\section*{Effective-range expansion for $l>0$ and the zero-range $p$ wave}

\subsection*{Premises and conventions}

\textbf{Student.} I want to describe low-energy $p$-wave scattering by a single constant and send the range of the force to zero. What stops me?

\textbf{Lecturer.} The probability of finding the particle inside the potential cannot be negative. For $l=1$ this forces the second coefficient of the low-energy expansion to diverge as the range shrinks, and that coefficient enters both the energy and the width of the level near threshold.

Here are the premises of the proof. The scattering is elastic and nonrelativistic, with reduced mass $\mu$ and energy $E=\hbar^2k^2/2\mu$. The potential $V(r)$ is real, central, local, independent of energy, bounded and piecewise continuous, and it vanishes for $r>R$. With $U=2\mu V/\hbar^2$, the radial wave function multiplied by $r$ obeys
\begin{equation}
u''=\left[U(r)+\frac{l(l+1)}{r^2}-k^2\right]u,\qquad u(0)=0,
\label{radial}
\end{equation}
where a prime means $d/dr$. The free solutions are $S_l(kr)$ and $C_l(kr)$, with $S_l(x)=xj_l(x)$ and $C_l(x)=-xy_l(x)$ in terms of spherical Bessel functions. At large $x$ they approach $\sin(x-l\pi/2)$ and $\cos(x-l\pi/2)$. The phase shift $\delta_l$ is defined, modulo $\pi$, by the exterior form of the regular solution of unit amplitude,
\begin{equation}
v=S_l(kr)\cos\delta_l+C_l(kr)\sin\delta_l,\qquad r\ge R.
\label{phase}
\end{equation}
The partial amplitude is $f_l=1/(k\cot\delta_l-ik)$, and the partial cross section is $\sigma_l=4\pi(2l+1)|f_l|^2$. Our Wronskian is $W[f,g]=fg'-f'g$.

\subsection*{The expansion}

\textbf{Student.} Why should I expand $k^{2l+1}\cot\delta_l$ rather than some other combination? And why should it contain no odd powers of $k$?

\textbf{Lecturer.} Remove the leading power of $k$ from each free solution. The Bessel series give
\begin{equation}
s\equiv\frac{S_l(kr)}{k^{l+1}}=\frac{r^{l+1}}{(2l+1)!!}\left[1-\frac{k^2r^2}{2(2l+3)}+\dots\right],
\label{sser}
\end{equation}
\begin{equation}
c\equiv k^lC_l(kr)=\frac{(2l-1)!!}{r^l}\left[1+\frac{k^2r^2}{2(2l-1)}+\dots\right],
\label{cser}
\end{equation}
with $(-1)!!=1$. At fixed $r>0$ both are entire functions of $k^2$. Their Wronskian is independent of $r$, and the forms at large $r$ give $W[c,s]=1$.

\textbf{Student.} Those are free solutions. The potential could still bring in an odd power.

\textbf{Lecturer.} Take the regular solution $\varphi$ of \eqref{radial} that starts as $r^{l+1}$ with coefficient one. Variation of constants turns the differential equation into
\begin{equation}
\varphi(r)=r^{l+1}+\frac{1}{2l+1}\int_0^r\left(\frac{r^{l+1}}{t^l}-\frac{t^{l+1}}{r^l}\right)\left[U(t)-k^2\right]\varphi(t)\,dt.
\label{volterra}
\end{equation}
Solve this by iteration. The $n$th term is a polynomial in $k^2$. For the ratio $\varphi/r^{l+1}$ the kernel is at most $Mt$ in modulus, where $M=\max|U|+|k^2|$, so the $n$th term is bounded by $r^{l+1}(Mr^2/2)^n/n!$. The series converges uniformly on bounded sets of $k^2$, and by the Weierstrass theorem $\varphi$ is entire in $k^2$. Differentiating \eqref{volterra} shows the same for $\varphi'$.

Now multiply \eqref{phase} by $k^l/\sin\delta_l$. The exterior solution becomes
\begin{equation}
u=c+Ks,\qquad K\equiv k^{2l+1}\cot\delta_l,
\label{norm}
\end{equation}
which singles out the combination you asked about and fixes the normalisation of $u$ from here on. Write $\varphi=Au$. Then $W[\varphi,s]=A$ and $W[c,\varphi]=AK$ at $r=R$, so
\begin{equation}
K=\left.\frac{W[c,\varphi]}{W[\varphi,s]}\right|_{r=R}.
\label{ratio}
\end{equation}
This is a ratio of entire functions of $k^2$, real for real $k^2$. They cannot vanish together, since $\varphi$ would then vanish identically. We take as a further premise that the denominator is nonzero at $k=0$. Then $K$ has a convergent Taylor series in $k^2$ near threshold, the effective-range expansion:
\begin{equation}
k^{2l+1}\cot\delta_l=-\frac{1}{a_l}+\frac12r_lk^2+O(k^4).
\label{ere}
\end{equation}
It defines $a_l$, of dimension length to the power $2l+1$, and $r_l$, of dimension length to the power $1-2l$. Thus $a_1$ is a volume and $r_1$ an inverse length. The excluded case is $a_l=0$, and ``at resonance'' will mean $1/a_l=0$.

\textbf{Student.} For finite $a_l$ this gives $\tan\delta_l\simeq-a_lk^{2l+1}$. The next term is a correction, so I would drop it.

\textbf{Lecturer.} Put the expansion into the amplitude:
\begin{equation}
f_l=\frac{k^{2l}}{K-ik^{2l+1}}=\frac{k^{2l}}{-1/a_l+\frac12r_lk^2+O(k^4)-ik^{2l+1}}.
\label{amp}
\end{equation}
For $l=0$ the term in $r_0$ is of higher order than $ik$. For $l\ge1$ the term in $r_l$ is of lower order than $ik^{2l+1}$, and at resonance it leads the denominator. Dropping it means keeping a higher power of $k$ while discarding a lower one.

\subsection*{The causality bound}

\textbf{Student.} Then I shall design a potential with $r_1=0$. I have a whole function $V(r)$ to adjust.

\textbf{Lecturer.} At resonance no function allowed by our premises will do it. Let a dot mean $\partial/\partial(k^2)$, and call the bracket in \eqref{radial} $Q$. Then $u''=Qu$ and $\dot u''=Q\dot u-u$, so
\begin{equation}
\frac{d}{dr}W[\dot u,u]=\dot u\,u''-\dot u''u=u^2.
\end{equation}
Both $u$ and $\dot u$ vanish at least as fast as $r^{l+1}$ at the origin, so their Wronskian vanishes there. Integration gives
\begin{equation}
W[\dot u,u]_{r=R}=\int_0^Ru^2\,dr.
\label{wron}
\end{equation}
Outside the potential $\dot u=\dot c+K\dot s+\dot Ks$, and $W[s,c+Ks]=-1$. Hence
\begin{equation}
\dot K=W[\dot c+K\dot s,\,c+Ks]_{r=R}-\int_0^Ru^2\,dr.
\label{master}
\end{equation}
For real $k^2$ the function $u$ is real and the integral is positive. The Wronskian, which depends on the potential through $K$ and $R$ alone, is therefore an upper bound on $\dot K$.

\textbf{Student.} That is positivity of a norm. Where is causality in it?

\textbf{Lecturer.} For $k>0$, differentiating the definition of $K$ gives
\begin{equation}
\dot K=\frac{2l+1}{2k^2}K-\frac{k^{2l+1}}{\sin^2\delta_l}\,\dot\delta_l.
\end{equation}
At a given phase shift, an upper bound on $\dot K$ is a lower bound on $\dot\delta_l$, and so on the Wigner time delay $2\hbar\,d\delta_l/dE$ of an outgoing wave packet. It limits how early the packet can leave a potential of range $R$, and in this sense it is a causality bound.

Evaluate \eqref{master} at $k=0$ for $l=1$, where $K=-1/a_1$ and $\dot K=r_1/2$. Call the zero-energy solution $u_0$. The series \eqref{sser} and \eqref{cser} give, for $r\ge R$,
\begin{equation}
u_0=\frac1r-\frac{r^2}{3a_1},\qquad \dot c+K\dot s=\frac r2+\frac{r^4}{30a_1}.
\label{zero}
\end{equation}
With $W[r^m,r^n]=(n-m)r^{m+n-1}$, the four products in the Wronskian contribute $-1/R$, $-R^2/6a_1$, $-R^2/6a_1$ and $R^5/45a_1^2$. Therefore
\begin{equation}
r_1=-\frac2R-\frac{2R^2}{3a_1}+\frac{2R^5}{45a_1^2}-2\int_0^Ru_0^2\,dr.
\label{rone}
\end{equation}
The first three terms form an upper bound on $r_1$ for any $a_1$. At resonance the second and third vanish, leaving
\begin{equation}
r_1\le-\frac2R\qquad(1/a_1=0).
\label{bound}
\end{equation}
The inequality is in fact strict, because $u_0$ cannot vanish throughout the interior.

\textbf{Student.} The same argument applies to an $s$ wave. Why does it not forbid $r_0=0$?

\textbf{Lecturer.} At resonance the Wronskian in \eqref{master} reduces to $W[\dot c,c]$, and \eqref{cser} supplies it for any $l$:
\begin{equation}
r_l=-\frac{2\,[(2l-1)!!]^2}{2l-1}\,R^{1-2l}-2\int_0^Ru_0^2\,dr.
\label{general}
\end{equation}
For $l=0$ the factor $2l-1$ is negative and the bound is $r_0\le2R$, which admits $r_0=0$ however small $R$ is. For every $l\ge1$ the bound is negative and diverges as $R\to0$.

The difference lies in normalisability. At resonance $u_0=(2l-1)!!/r^l$ outside, which is square integrable for $l\ge1$. The first term of \eqref{general} is then $-2$ times the exterior integral of $u_0^2$, so $r_l=-2\int_0^\infty u_0^2\,dr$. For $l=1$ the probability of finding the particle beyond $R$ in this zero-energy state is $2/(|r_1|R)$. The bound \eqref{bound} says that this probability does not exceed one.

\subsection*{Failure of the zero-range limit}

\textbf{Student.} By \eqref{rone}, $r_1\to-\infty$ as $R\to0$ at fixed $a_1$. But I could forget the potential and postulate $f_1=k^2/(-1/a_1-ik^3)$. That amplitude is unitary. What is wrong with it?

\textbf{Lecturer.} Its poles are incompatible with a self-adjoint Hamiltonian and a positive norm. For $l=1$ we have $S_1(x)=\sin x/x-\cos x$ and $C_1(x)=\cos x/x+\sin x$. At a pole $K=ik^3$, so the exterior solution is
\begin{equation}
h\equiv c+ik^3s=e^{ikr}\left(\frac1r-ik\right).
\end{equation}
If $\mathrm{Im}\,k>0$, this decays and $u$ is a normalisable eigenfunction. Its energy must be real, so $k=i\kappa$ with $\kappa>0$.

We can also compute its norm. Near the pole write $u=h+(K-ik^3)s$ outside. At the pole this gives $\dot u=\dot h+(\dot K-3ik/2)s$. Equation \eqref{wron} holds with any larger radius in place of $R$, and as that radius goes to infinity $W[\dot h,h]$ vanishes exponentially while $W[s,h]=-1$. Hence
\begin{equation}
\int_0^\infty u^2\,dr=-\dot K-\frac32\kappa.
\label{bnorm}
\end{equation}
Your amplitude has $\dot K=0$ and poles at $k^3=i/a_1$. For $a_1>0$ two of them lie at $k=a_1^{-1/3}e^{i\pi/6}$ and $k=a_1^{-1/3}e^{5i\pi/6}$, which would be normalisable states with complex energy. For $a_1<0$ one lies at $k=i|a_1|^{-1/3}$, and \eqref{bnorm} gives that state a negative norm. Both signs lead to a contradiction.

\textbf{Student.} Then what do I get if I take an actual potential and shrink it?

\textbf{Lecturer.} Take a well of fixed shape, $U=-g\,w(r/R)/R^2$, where $w\ge0$ vanishes for arguments above one. Let $g_c$ be a strength at which $1/a_1=0$. In the variable $r/R$ the radial equation contains just $k^2R^2$ and $g$, so $K=R^{-3}F(k^2R^2,g)$. The terms of the iteration of \eqref{volterra} are polynomials in $g$ as well, which makes $F$ analytic near $(0,g_c)$. Its expansion reads
\begin{equation}
K=-\frac1{a_1}+\frac12r_1k^2+O(k^4R),\qquad r_1=-\frac{\rho(g)}{R},
\label{scaled}
\end{equation}
where $\rho$ is smooth and $\rho(g_c)>2$ by \eqref{bound}.

Repeat the steps leading to \eqref{master} with $\partial/\partial g$ in place of the dot. The free solutions do not depend on $g$, and the integrand acquires the weight $w/R^2$. At $k=0$ the result is
\begin{equation}
\frac{\partial}{\partial g}\frac1{a_1}=\frac1{R^2}\int_0^Rw\,u_0^2\,dr>0.
\end{equation}
So $1/a_1$ rises through zero as the well deepens, and we can tune $g$ to hold $a_1$ fixed while $R\to0$. Then $R^3/a_1\to0$ and $g\to g_c$. By \eqref{scaled}, $K\to-\infty$ at each fixed $k>0$, and therefore $f_1\to0$. The shrinking well ceases to scatter.

\subsection*{The shallow level}

\textbf{Student.} Then I keep $R$ finite and work close to resonance. With $K=-1/a_0$, the $s$-wave pole lies at $\kappa=1/a_0$, with energy $-\hbar^2/2\mu a_0^2$. By dimensions I would expect a $p$-wave energy proportional to $|a_1|^{-2/3}$.

\textbf{Lecturer.} That balances $1/a_1$ against $k^3$ and overlooks the lower power $k^2$. Take the same family of wells with $|a_1|\gg R^3$, so that $r_1$ is negative and close to its value at resonance. The pole condition is
\begin{equation}
-\frac1{a_1}-\frac12|r_1|k^2-ik^3+O(k^4R)=0.
\label{pole}
\end{equation}
At resonance $k=0$ is a double root, so by Rouch\'e's theorem two roots lie near it when $R^3/|a_1|$ is small. For these roots the ratio of the cubic term to the quadratic one has modulus $2|k|/|r_1|$, which is less than $|k|R$. The leading balance is thus $k^2=2/(a_1r_1)$, and the level lies at
\begin{equation}
E_0=\frac{\hbar^2}{\mu a_1r_1}.
\label{level}
\end{equation}
Since $r_1$ tends to a finite nonzero value at resonance, this is linear in $1/a_1$ to leading order. Define $k_0=\sqrt{2/|a_1r_1|}$. Then $k_0^2R^2=2R^3/(\rho|a_1|)$, so the premise $|a_1|\gg R^3$ is the same as $k_0R\ll1$.

For $a_1>0$ the energy is negative. With $k=i\kappa$, equation \eqref{pole} becomes the real equation $\kappa^2=k_0^2+2\kappa^3/|r_1|+O(\kappa^4R^2)$. One iteration gives the energy
\begin{equation}
E_b=E_0\left[1+\frac{2k_0}{|r_1|}+O(k_0^2R^2)\right].
\end{equation}
Its norm \eqref{bnorm} is $|r_1|/2$ to leading order, which is positive: this is a bound state.

\textbf{Student.} Without the remainder, \eqref{pole} is a cubic. You have ignored its third root.

\textbf{Lecturer.} At resonance that root is $\kappa=|r_1|/2$. It has $\kappa R>1$, where the order estimate in \eqref{scaled} no longer justifies dropping the remainder. With the truncated $K$, equation \eqref{bnorm} assigns it the norm $-|r_1|/4$, so it is no state of the potential.

\textbf{Student.} For $a_1<0$ the energy \eqref{level} is positive and lies in the continuum. Why call that a level?

\textbf{Lecturer.} Because its width is small compared with its energy. Iterating \eqref{pole} from $k=k_0$ gives $k^2=k_0^2-2ik_0^3/|r_1|+O(k_0^4R^2)$. To this order the pole is at $E_0-i\Gamma/2$, with
\begin{equation}
\Gamma=\frac{2\hbar^2k_0^3}{\mu|r_1|},\qquad \frac{\Gamma}{E_0}=\frac{4k_0}{|r_1|}<2k_0R.
\label{width}
\end{equation}
The width is proportional to $k_0^3$, that is, to $E_0^{3/2}$. On the real axis the first two terms of \eqref{scaled} give $\cot\delta_1=2(E_0-E)/\Gamma(E)$, where $\Gamma(E)=2\hbar^2k^3/\mu|r_1|$. The phase therefore rises through $\pi/2$ at $E_0$, and the cross section has the Breit--Wigner form
\begin{equation}
\sigma_1=\frac{12\pi}{k^2}\,\frac{\Gamma(E)^2/4}{(E-E_0)^2+\Gamma(E)^2/4}.
\end{equation}
The centrifugal barrier just outside the well has height $\hbar^2/\mu R^2$, and $E_0$ is the fraction $k_0^2R^2/2$ of it. A level held behind this barrier is what we call a shape resonance.

\textbf{Student.} That suggests another zero-range limit. I hold $E_0$ fixed instead of $a_1$.

\textbf{Lecturer.} Then $a_1$ must shrink in proportion to $R$, and $\Gamma=2\hbar^2k_0^3R/\mu\rho$ goes to zero. At any fixed positive energy other than $E_0$, $|K|$ diverges as $1/R$ and the amplitude again vanishes. A $p$-wave resonance of finite width in these wells requires a finite range.

\subsection*{The polarisation correction}

\textbf{Student.} An electron polarises an atom, so its potential does not vanish beyond any $R$. Can I choose $R$ very large and keep your formulas?

\textbf{Lecturer.} The coefficients do not converge when you do. Let the atom have polarisability volume $\alpha_d$. In the electron's field $\mathcal E=e/4\pi\epsilon_0r^2$ the induced dipole has energy $-\frac12(4\pi\epsilon_0\alpha_d)\mathcal E^2$. We add this to the potential for $r>R$:
\begin{equation}
\Delta U=-\frac{\beta^2}{r^4},\qquad \beta^2=\frac{\mu\alpha_de^2}{4\pi\epsilon_0\hbar^2}.
\end{equation}
For $\mu$ equal to the electron mass, $\beta^2=\alpha_d/a_B$, with $a_B$ the Bohr radius. Substitution shows that the zero-energy $p$-wave equation in this tail has the solutions
\begin{equation}
u_+=r^2\cos\frac\beta r+\beta r\sin\frac\beta r,\qquad u_-=r^2\sin\frac\beta r-\beta r\cos\frac\beta r.
\end{equation}
At large $r$ they behave as $u_+=r^2+\beta^2/2+O(r^{-2})$ and $u_-=\beta^3/3r+O(r^{-3})$. Cut the tail off at a radius $L$. Matching the value and slope of $u$ to the first expression in \eqref{zero} gives
\begin{equation}
a_1=\frac{L^3}{3}\left.\frac{ru'-2u}{ru'+u}\right|_{r=L}.
\label{match}
\end{equation}
Unless the uncut potential has a zero-energy bound state, $u$ is proportional to $u_+$ plus a multiple of $u_-$. The numerator of the last fraction is then $-\beta^2+O(1/L)$ and its denominator $3L^2+O(1)$. Hence $a_1=-\beta^2L/9+O(1)$, which diverges with $L$.

\textbf{Student.} Then what replaces the $k^3$ threshold law?

\textbf{Lecturer.} Keep $\delta_1$, $a_1$ and $r_1$ for the potential without the tail, and call the additional phase $\eta$. Let $\tilde v$ be the regular solution of unit amplitude with the tail included. The two radial equations give $W[v,\tilde v]'=\Delta U\,v\tilde v$. This Wronskian is zero for $r\le R$ and tends to $-k\sin\eta$ at infinity, so $k\sin\eta=-\int_R^\infty\Delta U\,v\tilde v\,dr$. To first order in $\beta^2$ we replace $\tilde v$ by $v$ and obtain
\begin{equation}
\eta=\beta^2k^2\int_{kR}^\infty\frac{\left[S_1(x)\cos\delta_1+C_1(x)\sin\delta_1\right]^2}{x^4}\,dx.
\label{eta}
\end{equation}
Now let $k\to0$ at finite $a_1$, so that $\sin\delta_1=O(k^3)$. At small $x$ we have $S_1C_1/x^4\simeq1/3x^3$ and $C_1^2/x^4\simeq1/x^6$. The cross term therefore contributes $O(k^3k^{-2})$ to the integral, and the term in $C_1^2$ contributes $O(k^6k^{-5})$. Both vanish with $k$. What remains is the Weber--Schafheitlin integral $\int_0^\infty j_1^2x^{-2}\,dx=\pi/15$, so
\begin{equation}
\eta=\frac{\pi}{15}\beta^2k^2+O(k^3).
\label{pol}
\end{equation}
With this phase, $k^3\cot(\delta_1+\eta)$ begins with the odd power $15k/\pi\beta^2$, and \eqref{ere} does not hold for the total phase. The leading terms $\pi\beta^2k^2/15$ and $-a_1k^3$ have equal magnitude at
\begin{equation}
k_*=\frac{\pi\beta^2}{15|a_1|},
\label{cross}
\end{equation}
and below $k_*$ the polarisation term is the larger.

The tail also moves the resonance. Let $\delta_1=\pi/2$ at the energy $E_r$, and define $\Gamma_r=2/(d\delta_1/dE)$ there. Expanding the condition $\delta_1+\eta=\pi/2$ about $E_r$ gives the displacement to first order in $\beta^2$:
\begin{equation}
\Delta E=-\tfrac12\Gamma_r\,\eta(E_r).
\label{shift}
\end{equation}
The integrand in \eqref{eta} is nonnegative, so a resonance with a rising phase moves down.

\subsection*{A model of the electron--rubidium $^3P$ resonance}

\textbf{Student.} I want to see these formulas checked against a phase shift obtained without the expansion.

\textbf{Lecturer.} Model the $^3P$ channel of an electron and a rubidium atom, with total spin one and $l=1$, by a central potential about a fixed, spherical atom. We set $\mu$ equal to the electron mass and omit spin--orbit coupling. The inner potential is a square well of assumed radius $R=35\,a_B$ and assumed depth $V_0=0.1$ eV. The tail outside it has the assumed polarisability volume $\alpha_d=300\,a_B^3$. The results belong to this model and are not data for rubidium.

Begin with the well alone, and put $X=R\sqrt{2\mu V_0}/\hbar$. Inside, the zero-energy solution is proportional to $S_1(Xr/R)$. The explicit functions satisfy $d(xS_1)/dx=x\sin x$ and $d(xC_1)/dx=x\cos x$. At $r=R$ the ratio $(ru'+u)/u$ therefore equals $\Lambda(X)$, and \eqref{match} with $L=R$ gives
\begin{equation}
a_1=R^3\left[\frac13-\frac1{\Lambda(X)}\right],\qquad \Lambda(X)\equiv\frac{X\sin X}{S_1(X)}.
\end{equation}
Scaling the interior solution to join \eqref{zero} and integrating its square gives
\begin{equation}
\int_0^Ru_0^2\,dr=\frac{(1-R^3/3a_1)^2}{R\,X\,S_1(X)^2}\left[\frac X2+\frac{\sin2X}{4}-\frac{\sin^2X}{X}\right].
\end{equation}
The first resonance is at $X=\pi$, a depth of 0.110 eV. There the integral is $1/2R$, so \eqref{rone} yields $r_1=-3/R$, in agreement with \eqref{bound}.

Our well is shallower, with $X=3.001$. It has $a_1=-2.13\,R^3$ and $r_1=-2.86/R$, below the upper bound $-1.68/R$ set by the first three terms of \eqref{rone}. Since $a_1<0$, the level is a resonance. Equations \eqref{level} and \eqref{width} give $E_0=3.66$ meV and $\Gamma=2.94$ meV, under a barrier of height 22.2 meV.

\textbf{Student.} But $k_0R=0.574$ is more than one half. How much has the truncation cost?

\textbf{Lecturer.} At finite energy put $x=kR$ and $Y=\sqrt{X^2+x^2}$, so that the interior solution is $S_1(Yr/R)$. Equating its ratio $(ru'+u)/u$ at $R$ to that of \eqref{phase} and solving for the cotangent gives
\begin{equation}
\cot\delta_1=\frac{x\cos x-\Lambda(Y)\,C_1(x)}{\Lambda(Y)\,S_1(x)-x\sin x}.
\end{equation}
This vanishes at $E_r=3.86$ meV, and its slope there gives $\Gamma_r=3.57$ meV. These exceed $E_0$ and $\Gamma$ by 5.6 and 22 per cent. Both relative differences are smaller than $k_0^2R^2=0.33$.

How much of the resonance does each term of the expansion capture? The figure compares the exact phase shift of the well alone, at $R=35\,a_B$ and $V_0=0.1$ eV, with the phases obtained from one and from two terms of \eqref{ere}. With $a_1$ alone the phase is right near threshold but never reaches $\pi/2$; with $r_1$ included it follows the exact rise, passing through $\pi/2$ at $E_0$, slightly below $E_r$, and lying somewhat too high beyond.

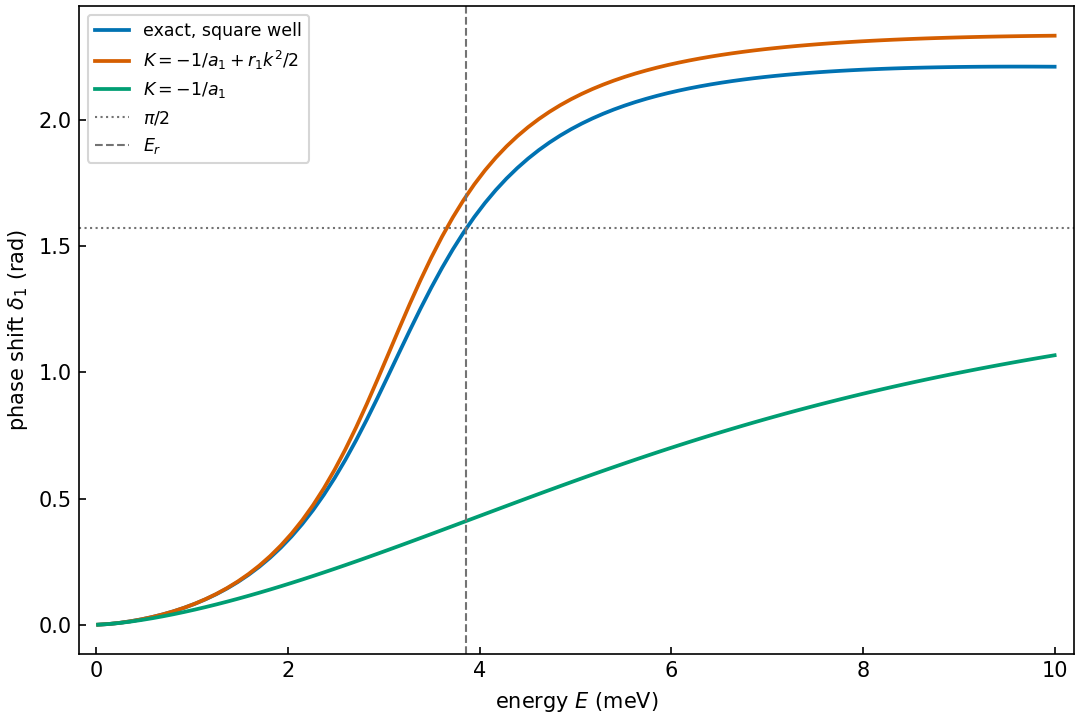

\textbf{Student.} And when the tail is restored?

\textbf{Lecturer.} Its length scale is $\beta=17.3\,a_B$. By \eqref{cross}, the polarisation term \eqref{pol} exceeds the leading term of the well below $\hbar^2k_*^2/2\mu=0.0065$ meV. At $E_r$, the integral \eqref{eta} with $\delta_1=\pi/2$ gives $\eta=0.36$ rad, and \eqref{shift} gives $\Delta E=-0.65$ meV. To first order in the polarisability, the model's phase thus passes through $\pi/2$ at 3.2 meV, and the tail moves this energy by more than the error $E_r-E_0=0.21$ meV of the two-term expansion.